# Reading a permittivity from the shape of a contour

An electron and a hole, treated as point charges a distance $r$ apart in vacuum, attract with an energy of magnitude $2/r$, in rydberg when $r$ is in bohr. A medium whose electrons polarize weakens this to $2/(\varepsilon r)$, where $\varepsilon$ is the permittivity. A line of equal attraction therefore shrinks towards the hole by the factor $\varepsilon$. In panel (b), the 0.05 Ry line has drawn in from 40 bohr (dotted) to about 13 bohr (dashed), so $\varepsilon \approx 40/13 \approx 3.1$.

Panel (c) shows a medium that polarizes differently along $z$ than in the $xy$ plane. Which direction has the larger permittivity?

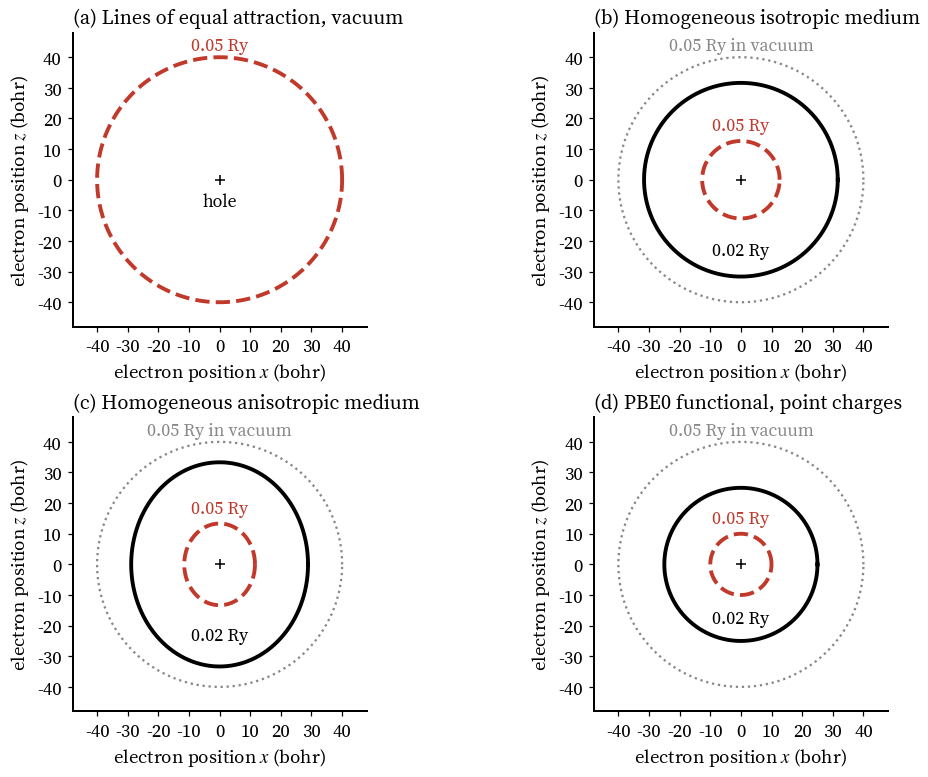

The solid line in (c) is taller than it is wide: at equal distance, the attraction is stronger along $z$. Yet $z$ is the direction of *larger* permittivity.

To see why, follow the electric flux that leaves the hole. It prefers the easily polarized direction, so along the $z$ axis it is denser than in an isotropic medium, by the factor $\varepsilon_z/\varepsilon_\perp$, where $\varepsilon_\perp$ is the permittivity in the plane. The field is the flux density divided by $\varepsilon_z$, and $\varepsilon_z$ cancels. What screens two charges lying along $z$ is the permittivity *across* the line that joins them:

$$W(z)=\frac{2}{\varepsilon_\perp |z|},\qquad W(x)=\frac{2}{\sqrt{\varepsilon_\perp\varepsilon_z}\,|x|}.$$

Here $W$ is the magnitude of the attraction on each axis. These two formulas let you find $\varepsilon_z$, which is drawn nowhere.

1. In vacuum, the attraction falls to 0.02 Ry at $2/0.02 = 100$ bohr, well outside the panel.
2. Read the height at which the solid line crosses the $z$ axis. Dividing 100 by this height gives $\varepsilon_\perp$.
3. The same line crosses the $x$ axis near 29 bohr, so $\varepsilon_\perp\varepsilon_z \approx (100/29)^2 \approx 12$.
4. Divide this product by your $\varepsilon_\perp$.

You should arrive close to 4. The permittivities were chosen for illustration, and the medium is taken as homogeneous; in a real crystal, the formulas hold only when the charges are many molecules apart.

The solid line in panel (d) belongs to PBE0, a density functional that models the attraction between distant charges as one fixed fraction, a quarter, of the vacuum value. Changing that fraction would make the circle larger or smaller, but never an ellipse. It could be made to touch the solid curve of (c) at its top or at its sides, but not at both.